**Umklapp threshold and phonon drag in a monovalent fcc metal: margin comments on limits and scaling**

**1. On "umklapp needs q ≥ G − 2k_F"**

Premises: one conduction electron per atom, a spherical Fermi surface of radius k_F, and one isotropic longitudinal phonon branch ω = sq, with s far below the Fermi velocity. A transition k → k + K that absorbs a phonon q has K = q in a normal process and K = q + G in an umklapp process. Both electron states lie on the Fermi sphere, so |K| ≤ 2k_F. The triangle inequality then gives q ≥ q_min = G − 2k_F for G > 2k_F. Equality holds at q = −q_min Ĝ, where K = +2k_F Ĝ. At threshold the phonon therefore points against the momentum it gives to the electron.

The fcc cube of edge a holds four electrons, so k_F = (12π²)^(1/3)/a, and the shortest reciprocal vectors are the eight of type 111, with G = 2π√3/a. Define g = G/k_F and δ = q_min/k_F = g − 2. Then g = 2.216 and δ = 0.216, independent of a. The same count for a bcc lattice, with two electrons per cube and G along 110, gives δ = 0.280.

The threshold is a small difference of large lengths. At fixed G, a small relative change η of k_F changes q_min by the relative amount −2η/δ, an amplification by 9.26.

**2. On "by dimensional analysis"**

The temperature scales are Θ_F = ħsk_F/k_B and Θ_U = ħsq_min/k_B = δΘ_F. Write τ = T/Θ_F and z = Θ_U/T = δ/τ.

A phonon relaxes through normal electron processes at a rate ν_N, through umklapp at ν_U, and through losses outside the electron system at ν_D. The electron phase space for a transfer K varies as 1/|K|, the squared coupling as (q̂·K)²/ω times a squared potential, and the net absorption as ω. Hence

ν_N = ν_F q/k_F,  ν_U = λν_F (q̂·K)²/(k_F|K|).

Here ν_F is a rate scale and λ is the squared potential for umklapp relative to that for normal processes. Both potentials are taken as constants. The loss is modelled as ν_D = s/L, with L the crystal size, and β = ν_D/ν_F. The resistivity must then have the form ρ = ρ₀ f(τ, g, λ, β), with ρ₀ supplied by the momentum balance below.

**3. On "the phonons are dragged"**

Let the electrons have the distribution f₀(ε − ħk·v), and let subscript u mark a component along v. Write the phonon deviation as n₀(n₀+1)ħvφ/(k_BT), where φ is an unknown wavenumber for each mode and n₀ is the Planck function. Normal processes pull φ towards q_u, umklapp pulls it towards K_u, and losses pull it towards zero. The steady state is

φ = (ν_N q_u + ν_U K_u)/(ν_N + ν_U + ν_D).

The electrons lose momentum in proportion to ν_N q_u(q_u − φ) + ν_U K_u(K_u − φ). Inserting φ and using K_u − q_u = G_u turns this into

M = (ν_Nν_D q_u² + ν_Uν_D K_u² + ν_Nν_U G_u²)/(ν_N + ν_U + ν_D).

Without losses the last term alone survives: resistance then requires both kinds of process, and the momentum that counts is G.

With electron density n_e = k_F³/(3π²), balancing the electric force against this friction gives

ρ = ħ²/(k_BT n_e²e²) ∫ d³q/(2π)³ n₀(n₀+1) M.

The scale that emerges is ρ₀ = 3π²ħν_F/(2e²sk_F²).

**4. On "drag multiplies the T⁵ law by 1 − α"**

For a mode without umklapp, M = (1 − α)ν_N q_u² with α = ν_N/(ν_N + ν_D). The factor leaves the integral if α is the same for all modes. With phonons held in equilibrium, α = 0, and for τ ≪ 1 the integral may run to infinity:

ρ_N = 5! ζ(5) ρ₀τ⁵.

For the constant loss rate used here, α depends on q, and thermal phonons have q/k_F of order τ. Expanding the factor β/(β + q/k_F) gives two regimes.

Strong drag, β ≪ τ: ρ_D = ρ₀[4! ζ(4) βτ⁴ − 3! ζ(3) β²τ³ + …].

Weak drag, β ≫ τ: ρ_D = ρ₀[5! ζ(5) τ⁵ − 6! ζ(6) τ⁶/β + …].

The leading terms meet at τ = βζ(4)/(5ζ(5)). Cooling thus turns T⁴ into T⁵, because ν_N falls with q while ν_D does not. Full drag means β → 0 at fixed T, and it removes the normal term altogether.

**5. On "a power of T times the exponential"**

Allowed umklapp phonons lie inside a sphere of radius 2k_F centred on −G. With y = q/k_F = δ + ξ, the part of the shell |q| = q inside this sphere has the area πyξ(4 − ξ)/g in units of k_F². Near threshold this is 4πδξ/g. For T ≪ Θ_U, n₀(n₀+1) becomes exp(−ħsq/k_BT), and integrating ξ exp(−ξ/τ) gives τ². The prefactor 1/T in ρ removes one power.

At threshold ν_N = δν_F and ν_U = 2λν_F. The umklapp share of phonon relaxation is P = 2λ/(δ + 2λ) when β ≪ δ. Over the eight vectors, ΣG_u² = 8G²/3. The result for β → 0 is

ρ_U = 8gδ²P ρ₀τ exp(−Θ_U/T).

The power of T is therefore one. It comes from the linear opening of the shell area, and it holds for modes that relax independently.

**6. On "weak and strong umklapp"**

The crossover in λ lies at λ = δ/2.

For λ ≪ δ/2, ρ_U → 16λgδ ρ₀τ exp(−Θ_U/T), with the relative correction −2λ/δ.

For λ ≫ δ/2, ρ_U → 8gδ² ρ₀τ exp(−Θ_U/T), with the relative correction −δ/(2λ). At threshold M then tends to ν_N G_u², which does not depend on λ.

Suppose instead that momentum-conserving phonon–phonon collisions impose φ = cq_u with one c for all modes. The phonon momentum balance without losses sets c. Its umklapp part is exponentially small beside its normal part, so c → 1 as T → 0. The friction becomes ν_U G_u², and the weak-umklapp prefactor 16λgδ holds for every fixed λ. It exceeds the independent-mode value by the factor 1 + 2λ/δ.

**7. On "to leading order in T"**

In the weak-umklapp limit the weight ν_U can be integrated over the whole shell. Expansion in ξ gives

8πλδξ/g × [1 − ξ + (1/(3δ²) − 1/(6δ) + 1/4)ξ² + …],

in units of ν_F k_F². Integration over ξ multiplies the leading ρ_U by

1 − 2τ + (2/δ² − 1/δ + 3/2)τ² + ….

The terms in 1/δ cancel at first order and return at second order. The two corrections have equal size at T/Θ_U = 0.233.

**8. On "the threshold closes"**

Let δ → 0, so that Θ_U ≪ T ≪ Θ_F, and hold the phonons in equilibrium so that the eight umklapp contributions add. The sphere of allowed phonons now touches q = 0 and fills a half-space near it. There |K| = 2k_F, and the squared cosine in ν_U averages to 1/3 over the hemisphere. The exponential is gone:

ρ_U → (32π²/9) λρ₀τ².

The crossover between the two laws is at T of order Θ_U.

**9. On "a positive drag term"**

This phrase concerns the thermopower S. Take e > 0 and electron charge −e. The phonon heat current at electron velocity v, divided by the electric current, is the Peltier coefficient Π, and S = Π/T by the Kelvin relation.

Without losses, φ = q_u + ν_U G_u/(ν_N + ν_U). The first part gives, for T ≪ Θ_F,

S_N = −C/(3n_e e) = −(2π⁴/15)(k_B/e)τ³,

where C is the heat capacity per volume of the branch. In the second part q̂ and G are antiparallel at threshold, which reverses the sign:

S_U = +4δ²P (k_B/e) exp(−Θ_U/T).

Here the prefactor carries no power of T. The ratio S_U/|S_N| = 30P z³ exp(−z)/(π⁴δ) vanishes as T → 0, so the total drag thermopower ends negative.

**10. On "where the exponential is visible"**

With phonons in equilibrium, K_u² replaces G_u² and the umklapp term is 64(λδ/g)ρ₀τ exp(−Θ_U/T). It equals ρ_N at the larger root z₀ of

z − 4 ln z = ln[8λ/(15ζ(5)gδ³)].

Under strong drag the competitor is the T⁴ term, and the crossing is the larger root z₁ of

z − 3 ln z = ln[gP/(3ζ(4)βδ)].

Differentiation gives dz₁/d ln β = −1/(1 − 3/z₁), so the crossing temperature depends on the loss rate through a logarithm.

**11. Numbers for the fcc model**

Assumed parameters are a = 0.4 nm, s = 3000 m/s, ν_F = 10¹¹ s⁻¹, λ = 0.05 and L = 0.1 mm. They give

- k_F = 12.3 nm⁻¹ and q_min = 2.65 nm⁻¹
- Θ_F = 281 K and Θ_U = 60.8 K
- β = 3.00 × 10⁻⁴, P = 0.316 and ρ₀ = 1.35 × 10⁻⁸ Ω m

The leading terms, in Ω m, are:

T = 2 K: ρ_N = 3.04 × 10⁻¹⁷; T⁴ term = 2.68 × 10⁻¹⁹; ρ_U = 1.58 × 10⁻²⁴

T = 4 K: ρ_N = 9.72 × 10⁻¹⁶; T⁴ term = 4.28 × 10⁻¹⁸; ρ_U = 1.26 × 10⁻¹⁷

T = 6 K: ρ_N = 7.38 × 10⁻¹⁵; T⁴ term = 2.17 × 10⁻¹⁷; ρ_U = 2.99 × 10⁻¹⁵

In each row the two drag-limited terms together stay below ρ_N, the normal resistivity without drag.

The crossovers are at 6.85 K for equilibrium phonons and 3.68 K under drag. Drag thus extends the exponential regime to lower temperature in this model. The T⁴ and T⁵ asymptotes meet at 0.0176 K.

Temperature is varied in the plot, with a, s, ν_F, λ and L held at the values assumed above; each curve is the leading umklapp term divided by its normal competitor, ρ_N for equilibrium phonons and the T⁴ term under strong drag. Both ratios rise steeply with T, and the terms become equal at 3.68 K under drag but only at 6.85 K for equilibrium phonons.

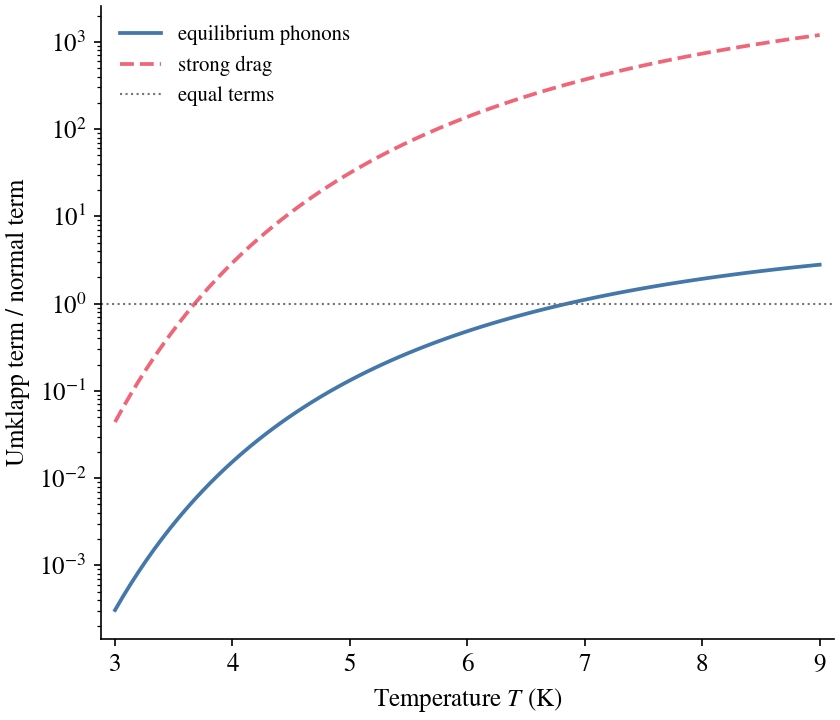

At 6 K the thermopower terms without losses are S_N = −1.09 × 10⁻⁸ V/K and S_U = 2.03 × 10⁻¹⁰ V/K.